## Small-pixel effect for a circular pad

A collection electrode of radius $R=$ 2 µm lies at the surface of an epitaxial silicon layer of thickness $d=$ 25 µm. The model replaces the electrode by a flat conducting disc, the pad. The rest of the front surface is a grounded conducting plane, separated from the pad by a gap of zero width. The layer extends without limit sideways, and a grounded contact covers its back. The main calculation moves this contact to infinity; a later section brings it back to depth $d$ and bounds the change.

### Conventions and result

Let $z\ge 0$ be the depth below the front surface and $r$ the distance from the pad's axis. "Grounded" refers to signals: each electrode is held at a constant potential, which may include a bias. The silicon has a uniform permittivity $\varepsilon$, its fixed space charge does not change while a carrier moves, and the fields follow the carrier without delay. By linearity, the potential is a static part, due to the biases and the space charge, plus a part due to the carrier. The latter vanishes on every electrode.

The carrier has the signed charge $q$, so $q=-e$ for an electron. Two charges must be kept apart:

- $Q_{\rm ind}(z)$ is the surface charge that the carrier induces on the pad while it rests at depth $z$ on the axis.
- $Q_{\rm s}(z)$ is the signal charge, which flows from the pad into the external circuit while the carrier travels from depth $z$ to the pad and is absorbed there.

The weighting potential $\varphi$ is the dimensionless solution of Laplace's equation in the silicon that equals 1 on the pad and 0 on all other electrodes. With the back contact at infinity, the result on the axis is

$$
\varphi(z)=1-\frac{z}{\sqrt{z^2+R^2}},\qquad
Q_{\rm s}(z)=q\,[1-\varphi(z)]=\frac{q\,z}{\sqrt{z^2+R^2}} .
$$

The first derivation finds the charge first and the potential from it. The second finds the potential first and the charge from it.

### First derivation: image charge and charge balance

**Field of the carrier.** Place the carrier on the axis at depth $z$, and let $\zeta$ be the depth of a field point. As far as the carrier's own field is concerned, pad and surrounding plane are one conductor at zero potential. An image charge $-q$ at $\zeta=-z$ meets this condition:

$$
\Phi(r,\zeta)=\frac{q}{4\pi\varepsilon}\left[\frac{1}{\sqrt{r^2+(\zeta-z)^2}}-\frac{1}{\sqrt{r^2+(\zeta+z)^2}}\right].
$$

At $\zeta=0$ the two terms cancel for every $r$. In the silicon, $\Phi$ has the carrier as its sole source, and it vanishes at infinity. By the uniqueness theorem of electrostatics it is the required potential.

**Surface charge density.** The normal pointing from the conductor into the silicon is the $+\zeta$ direction. Gauss's law therefore gives $\sigma=-\varepsilon\,\partial\Phi/\partial\zeta$ at $\zeta=0$. The derivatives of the two terms in the bracket are equal there, and each is $z/(r^2+z^2)^{3/2}$. Hence

$$
\sigma(r)=-\frac{q\,z}{2\pi\,(r^2+z^2)^{3/2}} .
$$

**Charge on the pad.** Integration over the disc, with area element $2\pi r\,dr$, gives

$$
Q_{\rm ind}(z)=-q\,z\int_0^R\frac{r\,dr}{(r^2+z^2)^{3/2}}
=-q\,z\left[-\frac{1}{\sqrt{r^2+z^2}}\right]_0^R
=-q\left[1-\frac{z}{\sqrt{z^2+R^2}}\right].
$$

For $R\to\infty$ this becomes $-q$, the entire induced charge. For $z\to0$ at fixed $R$ it also becomes $-q$: a carrier just above the pad's centre has its whole induced charge on the pad.

**Charge balance.** Let $Q_0$ be the pad's static charge, set by the biases and the fixed space charge. The pad holds $Q_0+Q_{\rm ind}(z)$ at the start. After the carrier has been absorbed and the potentials are again at their fixed values, it holds $Q_0$. In between, the pad gains $q$ from the carrier and loses $Q_{\rm s}$ to the circuit:

$$
Q_0-\left[Q_0+Q_{\rm ind}(z)\right]=q-Q_{\rm s}(z).
$$

Therefore

$$
Q_{\rm s}(z)=q+Q_{\rm ind}(z)=\frac{q\,z}{\sqrt{z^2+R^2}} .
$$

The balance refers to the initial and final states alone. The carrier may thus leave the axis on its way, provided that it ends on the pad.

**Weighting potential.** Green's second identity turns the induced charge into $\varphi$. Over the silicon volume,

$$
\int\left(\varphi\nabla^2\Phi-\Phi\nabla^2\varphi\right)dV
=\oint\left(\varphi\,\frac{\partial\Phi}{\partial n}-\Phi\,\frac{\partial\varphi}{\partial n}\right)dA ,
$$

where $n$ points out of the silicon. On the left, $\nabla^2\varphi=0$ and $\nabla^2\Phi=-(q/\varepsilon)\,\delta^3$, with the delta function at the carrier. The left side is therefore $-q\varphi(z)/\varepsilon$.

On the front surface $\Phi=0$, and $\varphi$ is 1 on the pad and 0 elsewhere. There $\partial\Phi/\partial n=-\partial\Phi/\partial\zeta=\sigma/\varepsilon$, so this surface contributes $Q_{\rm ind}/\varepsilon$. Two further pieces of the boundary vanish:

- On a hemisphere of growing radius $\rho$, $\Phi$ falls as $\rho^{-2}$ and its gradient as $\rho^{-3}$, while $\varphi$ and its gradient tend to zero. The area grows as $\rho^2$, so both terms go to zero.
- Around the pad's edge, where $\varphi$ jumps, a thin half-torus of radius $s$ is cut out. There $\Phi$ is of order $s$, the gradient of $\varphi$ of order $1/s$ and the area of order $s$. Both terms vanish with $s$.

What remains is $-q\varphi(z)=Q_{\rm ind}(z)$, or

$$
\varphi(z)=-\frac{Q_{\rm ind}(z)}{q}=1-\frac{z}{\sqrt{z^2+R^2}} .
$$

### Second derivation: Hankel transform and the Shockley–Ramo theorem

**Separated solutions.** This route starts from the boundary-value problem for $\varphi$, with no carrier present. For axial symmetry, the products $J_0(kr)\,e^{-kz}$ with $k>0$ satisfy Laplace's equation, are regular on the axis and decay with depth. Their superposition is

$$
\varphi(r,z)=\int_0^\infty A(k)\,J_0(kr)\,e^{-kz}\,dk .
$$

**Amplitude.** At $z=0$ the potential must be 1 for $r<R$ and 0 for $r>R$. The inverse Hankel transform of order zero gives

$$
A(k)=k\int_0^R J_0(kr)\,r\,dr=R\,J_1(kR),
$$

where the last step uses $\frac{d}{dx}\left[xJ_1(x)\right]=xJ_0(x)$. On the axis $J_0(0)=1$, so

$$
\varphi(z)=R\int_0^\infty J_1(kR)\,e^{-kz}\,dk .
$$

**Reduction to an integral over $J_0$.** Since $R\,J_1(kR)=-\frac{d}{dk}J_0(kR)$, integration by parts for $z>0$ gives

$$
\varphi(z)=\left[-J_0(kR)\,e^{-kz}\right]_0^\infty-z\int_0^\infty J_0(kR)\,e^{-kz}\,dk
=1-z\int_0^\infty J_0(kR)\,e^{-kz}\,dk .
$$

**The remaining integral.** Insert $J_0(x)=\frac1\pi\int_0^\pi e^{ix\cos\theta}\,d\theta$. For $z>0$ the double integral converges absolutely, and the integration over $k$ may come first:

$$
\int_0^\infty J_0(kR)\,e^{-kz}\,dk
=\frac1\pi\int_0^\pi\frac{d\theta}{z-iR\cos\theta}
=\frac1\pi\int_0^\pi\frac{z\,d\theta}{z^2+R^2\cos^2\theta} .
$$

The imaginary part has dropped out because it is odd about $\theta=\pi/2$. With $u=\tan\theta$, two equal halves of the range give

$$
\frac{2z}{\pi}\int_0^\infty\frac{du}{z^2u^2+z^2+R^2}
=\frac{2z}{\pi}\cdot\frac{\pi}{2z\sqrt{z^2+R^2}}
=\frac{1}{\sqrt{z^2+R^2}} .
$$

Hence $\varphi(z)=1-z/\sqrt{z^2+R^2}$.

**Signal charge.** The Shockley–Ramo theorem applies to electrodes at fixed potentials, a linear dielectric, fixed space charge and quasi-static fields. For a carrier with velocity $\mathbf v$, the current from the pad into the circuit is

$$
i=q\,\mathbf v\cdot\nabla\varphi .
$$

Its time integral is a line integral of a gradient along the carrier's path. The path starts at depth $z$ on the axis and ends inside the pad, where $\varphi=1$:

$$
Q_{\rm s}(z)=q\int\nabla\varphi\cdot d\mathbf r=q\,[1-\varphi(z)]=\frac{q\,z}{\sqrt{z^2+R^2}} .
$$

This agrees with the charge balance of the first derivation in magnitude and sign.

### The back contact at finite depth

In a layer with a grounded contact at $z=d$, the vertical factor $e^{-kz}$ is replaced by the solution of $f''=k^2f$ with $f(0)=1$ and $f(d)=0$, which is $\sinh[k(d-z)]/\sinh(kd)$. The amplitude $A(k)$ is unchanged. Let $\varphi_d$ be the weighting potential of this layer on the axis and $\delta=\varphi-\varphi_d$ the change. From

$$
e^{-kz}-\frac{\sinh[k(d-z)]}{\sinh(kd)}=\frac{e^{-kd}\sinh(kz)}{\sinh(kd)}
$$

and the substitution $t=kd$ it follows that

$$
\delta(z)=\frac Rd\int_0^\infty J_1\!\left(\frac{tR}{d}\right)\frac{e^{-t}\sinh(tz/d)}{\sinh t}\,dt .
$$

The expansion $1/\sinh(kd)=2\sum_{n\ge1}e^{-(2n-1)kd}$ turns this into a sum over the half-space function $\varphi$:

$$
\delta(z)=\sum_{n=1}^{\infty}\left[\varphi(2nd-z)-\varphi(2nd+z)\right].
$$

Because $\varphi$ decreases with its argument, each bracket is positive for $0<z\le d$ and grows with $z$. The largest value of $\delta$ therefore occurs at $z=d$, where the sum telescopes to $\varphi(d)$. Thus

$$
0\le\delta(z)\le\varphi(d)\le\frac{R^2}{2d^2},\qquad 0\le z\le d .
$$

The last inequality follows from $1-(1+x)^{-1/2}\le x/2$ with $x=R^2/d^2$. The signal charge in the layer is $q(1-\varphi_d)=q(1-\varphi+\delta)$. For the given dimensions $\varphi(d)=$ 0.00318, so at every depth the half-space formula understates the signal by at most this fraction of $q$.

### Numbers for the layer

A pad much wider than the layer is thick gives a useful contrast. In the limit $R\to\infty$ at fixed $d$, the weighting potential is $1-z/d$, and the signal fraction is $z/d$. The table compares it with the small pad.

| $z$ (µm) | $\varphi(z)$ | $Q_{\rm s}/q$, half-space | $\delta(z)$ | $Q_{\rm s}/q$, wide pad |
|---|---|---|---|---|
| 1 | 0.553 | 0.447 | 7.68 × 10⁻⁵ | 0.0400 |
| 2 | 0.293 | 0.707 | 1.54 × 10⁻⁴ | 0.0800 |
| 5 | 0.0715 | 0.928 | 3.91 × 10⁻⁴ | 0.200 |
| 10 | 0.0194 | 0.981 | 8.24 × 10⁻⁴ | 0.400 |
| 20 | 0.00496 | 0.995 | 0.00208 | 0.800 |

Between the depths of 5 µm and 20 µm, the small pad's signal fraction changes by 0.0666, and the wide pad's by 0.600. This weak dependence on the starting depth is the small-pixel effect.

The small pad's signal fraction rises steeply near the surface and then levels off close to 1, whereas the wide pad's grows in proportion to the starting depth through the whole layer. The plot shows both against $z$, with the half-space formula at $R=$ 2 µm for the small pad and $z/d$ at $d=$ 25 µm for the wide one.

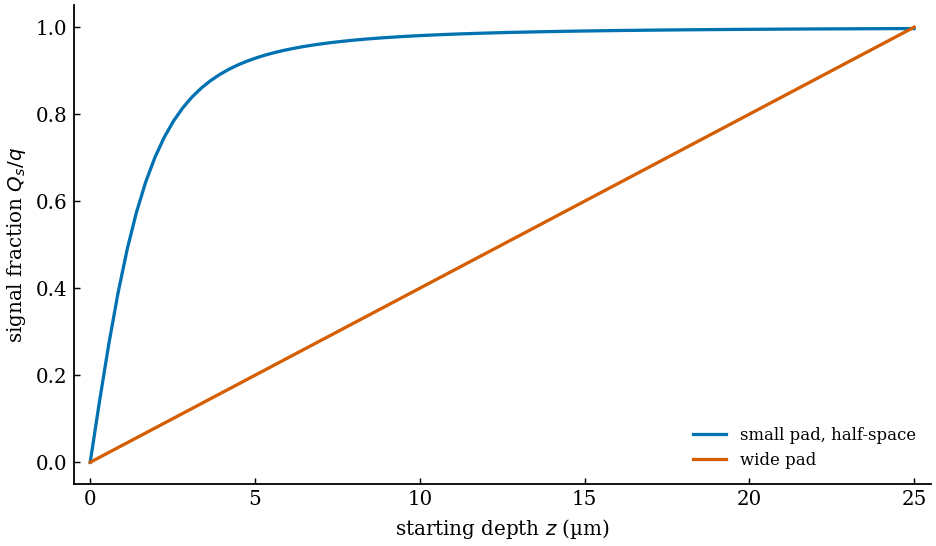

**Where the charge flows.** Setting $\varphi=1/2$ gives $4z^2=z^2+R^2$, so $z_{1/2}=R/\sqrt3=$ 1.15 µm. A carrier that starts deeper on the axis and drifts along it delivers half of $q$ on this last stretch. Setting $\varphi=1/10$ gives $z_{1/10}=9R/\sqrt{19}=$ 4.13 µm, the last stretch on which nine tenths of $q$ flow.

**Pulse shape.** For a carrier on the axis that moves towards the pad at speed $v$,

$$
i=q\,v\,\frac{R^2}{(z^2+R^2)^{3/2}} .
$$

The current rises from the start of the drift to $qv/R$ at the pad. With an assumed constant speed of 50 µm/ns, a start at 10 µm gives a drift time of 200 ps. Half of $q$ flows during the last 23.1 ps. The current at the pad is 133 times the current at the start, and for one electron its magnitude is 4.01 nA. The times and the current are those of the constant-speed model.

**Electrons and holes.** Let an absorbed X-ray photon create 1000 electron–hole pairs at one point on the axis, at depth $z=$ 10 µm. All electrons reach the pad and all holes reach the back contact, where $\varphi_d=0$. One electron delivers $-e[1-\varphi_d(z)]$. One hole delivers $e[0-\varphi_d(z)]=-e\varphi_d(z)$. The sum is $-e$ per pair, whatever the depth. In units of $-e$, the electrons supply 981 and the holes 18.6.

**Charge on the surrounding electrodes.** The weighting potentials of pad, surrounding plane and back contact add up to 1, because their sum is harmonic and equals 1 on every electrode. That of the back contact is $z/d$. On the axis, that of the surrounding plane is therefore $1-z/d-\varphi_d$. A carrier collected on the pad ends where both are zero. It thus delivers

$$
Q_{\rm plane}=-q\left[1-\frac zd-\varphi_d(z)\right],\qquad Q_{\rm back}=-q\,\frac zd .
$$

Together these equal $-q(1-\varphi_d)$, the opposite of the pad's signal. For the start at 10 µm, the plane delivers 0.581 of $q$ and the back contact 0.400 of $q$, both with the sign opposite to the pad's.

### What each route assumes

Both routes share the premises stated at the outset: fixed electrode potentials, uniform permittivity, unchanging space charge, quasi-static fields, a flat front surface without a gap, and full collection of the carrier on the pad. The closed form also requires a starting point on the axis and, for the half-space, a back contact at infinity.

**The first route** assumes that pad and surroundings form one plane equipotential for the carrier's field, so that a single image charge solves the problem. The signal charge then follows from Gauss's law and charge conservation. Neither the weighting potential nor the Shockley–Ramo theorem enters it. Green's identity is needed for the second step alone, from the induced charge to $\varphi$.

**The second route** assumes that the boundary potential has a Hankel transform and that $\varphi$ vanishes at infinity. It obtains $\varphi$ without a carrier, an image charge or a surface charge density. The step to the signal charge rests on the Shockley–Ramo theorem and its conditions.

The two routes thus reach the signal charge through different field problems: a point charge above a grounded plane, and an empty half-space with one disc at unit potential.